\section*{Generalized Moll--Ross relation and the gain--Early-voltage product}

\subsection*{Statement}

Let the neutral base of an npn transistor extend from $x=0$ at the emitter side to $x=W$ at the collector side. Let $p(x)$ be its hole density, $D_n(x)$ the electron diffusivity and $n_{ie}(x)$ the effective intrinsic density, which varies with the local band gap. Define the generalized Gummel number of the base,
\begin{equation}
G=\int_0^{W}\frac{p(x)}{D_n(x)\,n_{ie}^2(x)}\,dx ,
\label{eq:G}
\end{equation}
and that of an emitter of thickness $W_E$, with electron density $n$ and hole diffusivity $D_p$,
\begin{equation}
G_E=\int_0^{W_E}\frac{n(z)}{D_p(z)\,n_{ie}^2(z)}\,dz ,
\label{eq:GE}
\end{equation}
where $z$ runs from the emitter edge of the base--emitter depletion region to the emitter contact. In forward active operation, under the premises listed below, the collector current density, current gain and Early voltage are
\begin{equation}
J_C=\frac{q\,e^{V_{BE}/V_T}}{G},\qquad
\beta=\frac{G_E}{G},\qquad
V_A=\frac{q\,D_n(W)\,n_{ie}^2(W)\,G}{C_{jc}} ,
\label{eq:three}
\end{equation}
and their product rule is
\begin{equation}
\beta V_A=\frac{q\,D_n(W)\,n_{ie}^2(W)\,G_E}{C_{jc}} .
\label{eq:product}
\end{equation}
Here $V_T=k_BT/q$, and $C_{jc}$ is the base--collector depletion capacitance per area. The integral $G$ has cancelled. For a fixed emitter and fixed $C_{jc}$, the product therefore depends on the base through $D_n$ and $n_{ie}^2$ at the collector edge, and not separately on the base width or the base dose.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The transistor is one-dimensional and in steady state. Both junctions have the same area. Current densities inside the device are positive along $+x$; $J_C$ and $J_B$ are positive when current enters the collector and base terminals.
\item Recombination and generation are absent in the base, in the emitter and in the depletion regions. The base current consists of holes injected into the emitter.
\item Carriers obey
\begin{equation}
np=n_{ie}^2\exp\!\left(\frac{E_{Fn}-E_{Fp}}{k_BT}\right),
\label{eq:np}
\end{equation}
with electron and hole quasi-Fermi energies $E_{Fn}$ and $E_{Fp}$. The Einstein relations $D_{n}=\mu_{n}k_BT/q$ and $D_p=\mu_pk_BT/q$ hold.
\item The majority quasi-Fermi energy is constant in each neutral region: $E_{Fp}$ in the base and $E_{Fn}$ in the emitter. Both quasi-Fermi energies are continuous at a composition step, and $E_{Fn}$ is constant across each depletion region. $E_{Fp}$ is constant across the base--emitter depletion region.
\item At the emitter contact $np=n_{ie}^2$.
\item At fixed $V_{BE}$, a change of the collector--base voltage $V_{CB}$ moves the edge $W$ but leaves $p(x)$, $D_n(x)$ and $n_{ie}(x)$ unchanged inside the neutral base. These functions are continuous at $x=W$. The edge $x=0$ and the emitter do not change.
\item The capacitance counts the hole charge withdrawn from the neutral base,
\begin{equation}
C_{jc}=-\frac{\partial}{\partial V_{CB}}\left(q\int_0^Wp\,dx\right)_{V_{BE}} .
\label{eq:C}
\end{equation}
\item The Early voltage is the local quantity
\begin{equation}
V_A=J_C\left(\frac{\partial J_C}{\partial V_{CB}}\right)^{-1}_{V_{BE}} .
\label{eq:VAdef}
\end{equation}
\end{enumerate}

\subsection*{Proof of the collector-current relation}

The electron current density is driven by the gradient of the electron quasi-Fermi energy:
\begin{equation}
J_n=\mu_n n\,\frac{dE_{Fn}}{dx} .
\label{eq:Jn}
\end{equation}
This form includes drift, diffusion and the quasi-electric field of a varying gap. Introduce the normalized product
\begin{equation}
u(x)=\frac{np}{n_{ie}^2}=\exp\!\left(\frac{E_{Fn}-E_{Fp}}{k_BT}\right).
\end{equation}
Since $E_{Fp}$ is constant in the base, differentiation gives
\begin{equation}
\frac{dE_{Fn}}{dx}=\frac{k_BT}{u}\frac{du}{dx}.
\end{equation}
Insert this in \eqref{eq:Jn}, use $n/u=n_{ie}^2/p$, and replace $\mu_nk_BT$ by $qD_n$:
\begin{equation}
J_n=qD_n\,\frac{n_{ie}^2}{p}\,\frac{du}{dx}.
\label{eq:Ju}
\end{equation}
Without recombination, $J_n$ does not depend on $x$. Divide \eqref{eq:Ju} by $qD_nn_{ie}^2/p$ and integrate across the base:
\begin{equation}
\frac{J_n}{q}\int_0^W\frac{p}{D_nn_{ie}^2}\,dx=u(W)-u(0).
\label{eq:int}
\end{equation}
A composition step inside the base adds no term, because $u$ is continuous there.

The applied voltages fix the boundary values. At $x=0$ the electron quasi-Fermi energy equals that of the emitter, which lies $qV_{BE}$ above the hole quasi-Fermi energy of the base. At $x=W$ it equals that of the collector, which lies $qV_{CB}$ below. Hence
\begin{equation}
u(0)=e^{V_{BE}/V_T},\qquad u(W)=e^{-V_{CB}/V_T}.
\end{equation}
Electrons moving toward $+x$ carry current toward $-x$, so $J_C=-J_n$. Equation \eqref{eq:int} becomes
\begin{equation}
J_C=\frac{q\left(e^{V_{BE}/V_T}-e^{-V_{CB}/V_T}\right)}{G}.
\label{eq:JCfull}
\end{equation}
For $e^{(V_{BE}+V_{CB})/V_T}\gg1$, the second exponential is dropped and the first relation in \eqref{eq:three} follows.

\subsection*{Proof of the gain relation}

In the emitter the roles of the carriers are exchanged. The hole current density along $+z$ is
\begin{equation}
J_p=\mu_p p\,\frac{dE_{Fp}}{dz},
\end{equation}
and $E_{Fn}$ is constant. With the same definition of $u$,
\begin{equation}
\frac{dE_{Fp}}{dz}=-\frac{k_BT}{u}\frac{du}{dz},
\qquad
J_p=-qD_p\,\frac{n_{ie}^2}{n}\,\frac{du}{dz}.
\label{eq:Jp}
\end{equation}
The minus sign arises because $E_{Fp}$ enters \eqref{eq:np} with a negative sign. The boundary values are $u=e^{V_{BE}/V_T}$ at $z=0$ and $u=1$ at the contact. The current $J_p$ is constant, so integration gives
\begin{equation}
J_B=J_p=\frac{q\left(e^{V_{BE}/V_T}-1\right)}{G_E}.
\label{eq:JB}
\end{equation}
Dividing \eqref{eq:JCfull} by \eqref{eq:JB} yields
\begin{equation}
\beta=\frac{J_C}{J_B}=\frac{G_E}{G}\,
\frac{e^{V_{BE}/V_T}-e^{-V_{CB}/V_T}}{e^{V_{BE}/V_T}-1}.
\label{eq:betafull}
\end{equation}
For $V_{CB}\ge0$ and $e^{V_{BE}/V_T}\gg1$, the last fraction is replaced by one. This gives $\beta=G_E/G$.

\subsection*{Proof of the Early-voltage relation}

At fixed $V_{BE}$, the collector voltage changes $G$ through its upper limit. The Leibniz rule gives
\begin{equation}
\frac{\partial G}{\partial V_{CB}}
=\frac{p(W)}{D_n(W)n_{ie}^2(W)}\frac{\partial W}{\partial V_{CB}} .
\label{eq:dG}
\end{equation}
The same rule applied to \eqref{eq:C} gives
\begin{equation}
C_{jc}=-q\,p(W)\frac{\partial W}{\partial V_{CB}} .
\label{eq:CW}
\end{equation}
For $C_{jc}>0$ the neutral base narrows as $V_{CB}$ rises. Elimination of the edge motion also eliminates $p(W)$:
\begin{equation}
\frac{\partial G}{\partial V_{CB}}
=-\frac{C_{jc}}{q\,D_n(W)n_{ie}^2(W)} .
\label{eq:dGC}
\end{equation}
Now differentiate the logarithm of \eqref{eq:JCfull}:
\begin{equation}
\frac1{V_A}=\frac{C_{jc}}{q\,D_n(W)n_{ie}^2(W)\,G}
+\frac{1}{V_T\left[e^{(V_{BE}+V_{CB})/V_T}-1\right]} .
\label{eq:VAfull}
\end{equation}
The first term comes from the moving edge. The second comes from the collector boundary value $u(W)$, and it is dropped when it is small compared with the first. The third relation in \eqref{eq:three} follows.

Multiplication by $\beta=G_E/G$ cancels $G$ and proves \eqref{eq:product}. For example, if $p$ is multiplied everywhere by a constant at fixed $C_{jc}$, then $V_A$ is multiplied and $\beta$ is divided by that constant. If a change of doping alters $C_{jc}$, it enters the product through $C_{jc}$.

\subsection*{Box and two-step germanium profiles of equal dose}

Consider a model silicon--germanium layer occupying $0<x<L$, with $L>W$, so that the composition is continuous at the collector edge. The box profile has the uniform germanium fraction $y_0$. The two-step profile has fraction $y_1$ for $0<x<s$ and $y_2$ for $s<x<L$, with $s<W$. Equality of the germanium doses requires
\begin{equation}
y_1s+y_2(L-s)=y_0L,
\end{equation}
and therefore
\begin{equation}
y_2-y_0=\frac{s}{L-s}\,(y_0-y_1).
\label{eq:dose}
\end{equation}
A lower fraction at the emitter side is thus compensated by a higher fraction at the collector side.

Let the model gap fall linearly, by $\Delta_i=a y_i$ with $a>0$, and let the effective densities of states be unchanged. Then
\begin{equation}
n_{ie}^2=n_0^2\,e^{\Delta_i/k_BT},
\end{equation}
where $n_0$ is the effective intrinsic density of the base without germanium. Take $p=N_B$ and $D_n$ uniform, with the same values in both profiles. The integral \eqref{eq:G} for the box is
\begin{equation}
G_{\rm box}=\frac{N_BW}{D_nn_0^2}\,e^{-\Delta_0/k_BT}.
\label{eq:Gbox}
\end{equation}
For the two-step profile it splits at $s$:
\begin{equation}
G_{\rm step}=\frac{N_B}{D_nn_0^2}
\left[s\,e^{-\Delta_1/k_BT}+(W-s)e^{-\Delta_2/k_BT}\right].
\label{eq:Gstep}
\end{equation}
The Early voltages follow from \eqref{eq:three}, with the edge gap lowered by $\Delta_0$ and $\Delta_2$ respectively:
\begin{equation}
V_{A,\rm box}=\frac{qN_BW}{C_{jc}},
\label{eq:VAbox}
\end{equation}
\begin{equation}
V_{A,\rm step}=\frac{qN_B}{C_{jc}}
\left[s\,e^{(\Delta_2-\Delta_1)/k_BT}+W-s\right].
\label{eq:VAstep}
\end{equation}
If $y_1<y_0$, equation \eqref{eq:dose} gives $\Delta_2>\Delta_1$, and the two-step profile has the larger Early voltage at equal $C_{jc}$.

With the same emitter and the same $C_{jc}$, the ratio of products contains the edge gaps alone. Substitution of \eqref{eq:dose} gives
\begin{equation}
\frac{(\beta V_A)_{\rm step}}{(\beta V_A)_{\rm box}}
=e^{(\Delta_2-\Delta_0)/k_BT}
=\exp\!\left[\frac{a\,(y_0-y_1)}{k_BT}\,\frac{s}{L-s}\right].
\label{eq:ratio}
\end{equation}
The neutral width $W$ and the doping $N_B$ do not appear, although both enter the separate values of $\beta$ and $V_A$.

\subsection*{Numerical illustration}

The temperature is 300 K, so $V_T$ is 25.9 mV. The bias is $V_{BE}=$ 0.7 V and $V_{CB}=$ 1 V. The box has $y_0=$ 0.10, and the first layer of the two-step profile has $y_1=$ 0.05.

The following parameters of the model transistor are assumed:
\begin{itemize}
\item Geometry: $W=$ 40 nm at the stated bias, $L=$ 50 nm and $s=$ 25 nm.
\item Base: $N_B=$ 2 × 10¹⁸ cm$^{-3}$, $D_n=$ 10 cm$^2$/s and $a=$ 0.75 eV per unit germanium fraction.
\item Collector junction: $C_{jc}=$ 0.001 F/m$^2$.
\item Emitter: uniform electron density $N_E=$ 2 × 10¹⁹ cm$^{-3}$, $W_E=$ 100 nm and $D_p=$ 2 cm$^2$/s. Its gap is lower by $\Delta_E=$ 50 meV than that of the base without germanium, at equal effective densities of states.
\end{itemize}
For this emitter, \eqref{eq:GE} reduces to
\begin{equation}
G_E=\frac{N_EW_E}{D_pn_0^2}\,e^{-\Delta_E/k_BT},
\end{equation}
so $n_0$ cancels from the gain.

Equal dose requires $y_2=$ 0.15. The gap reductions are $\Delta_0=$ 75.0 meV for the box, and $\Delta_1=$ 37.5 meV and $\Delta_2=$ 112 meV for the two steps. Equations \eqref{eq:three}, \eqref{eq:Gbox} and \eqref{eq:Gstep} then give:

\begin{center}
\begin{tabular}{lccc}
Profile & $\beta$ & $V_A$ (V) & $\beta V_A$ (V)\\
\hline
Box & 329 & 12.8 & 4210\\
Two-step & 119 & 151 & 1.80 × 10⁴
\end{tabular}
\end{center}

In the two-step base, the layer next to the emitter supplies a fraction 0.968 of $G_{\rm step}$. This layer has the larger gap, and it lowers the gain to 0.363 times the box value. The Early voltage rises by a factor of 11.7, because the moving edge removes holes from the region of smaller gap, where each hole contributes less to $G$.

The terms dropped from \eqref{eq:betafull} and \eqref{eq:VAfull} change $\beta$ and $1/V_A$ by less than one part in a million for both profiles. At equal germanium dose, the product increases by
\begin{equation}
\frac{(\beta V_A)_{\rm step}}{(\beta V_A)_{\rm box}}
=e^{(\Delta_2-\Delta_0)/k_BT},
\end{equation}
which is a factor of 4.27 for this model transistor.

The plot below shows the gain, the Early voltage and their product for the two-step profile, each divided by its box value, as $y_1$ varies at equal germanium dose; $y_0=$ 0.10, $s=$ 25 nm, $L=$ 50 nm and the other parameters keep the values above. All three ratios equal one at $y_1=y_0$. As $y_1$ is lowered, the Early voltage rises by a larger factor than the gain falls, so the product grows.

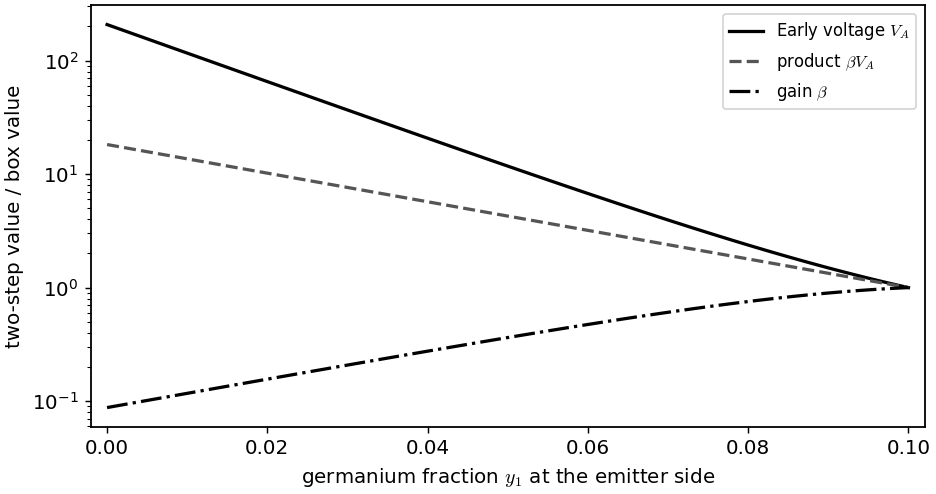

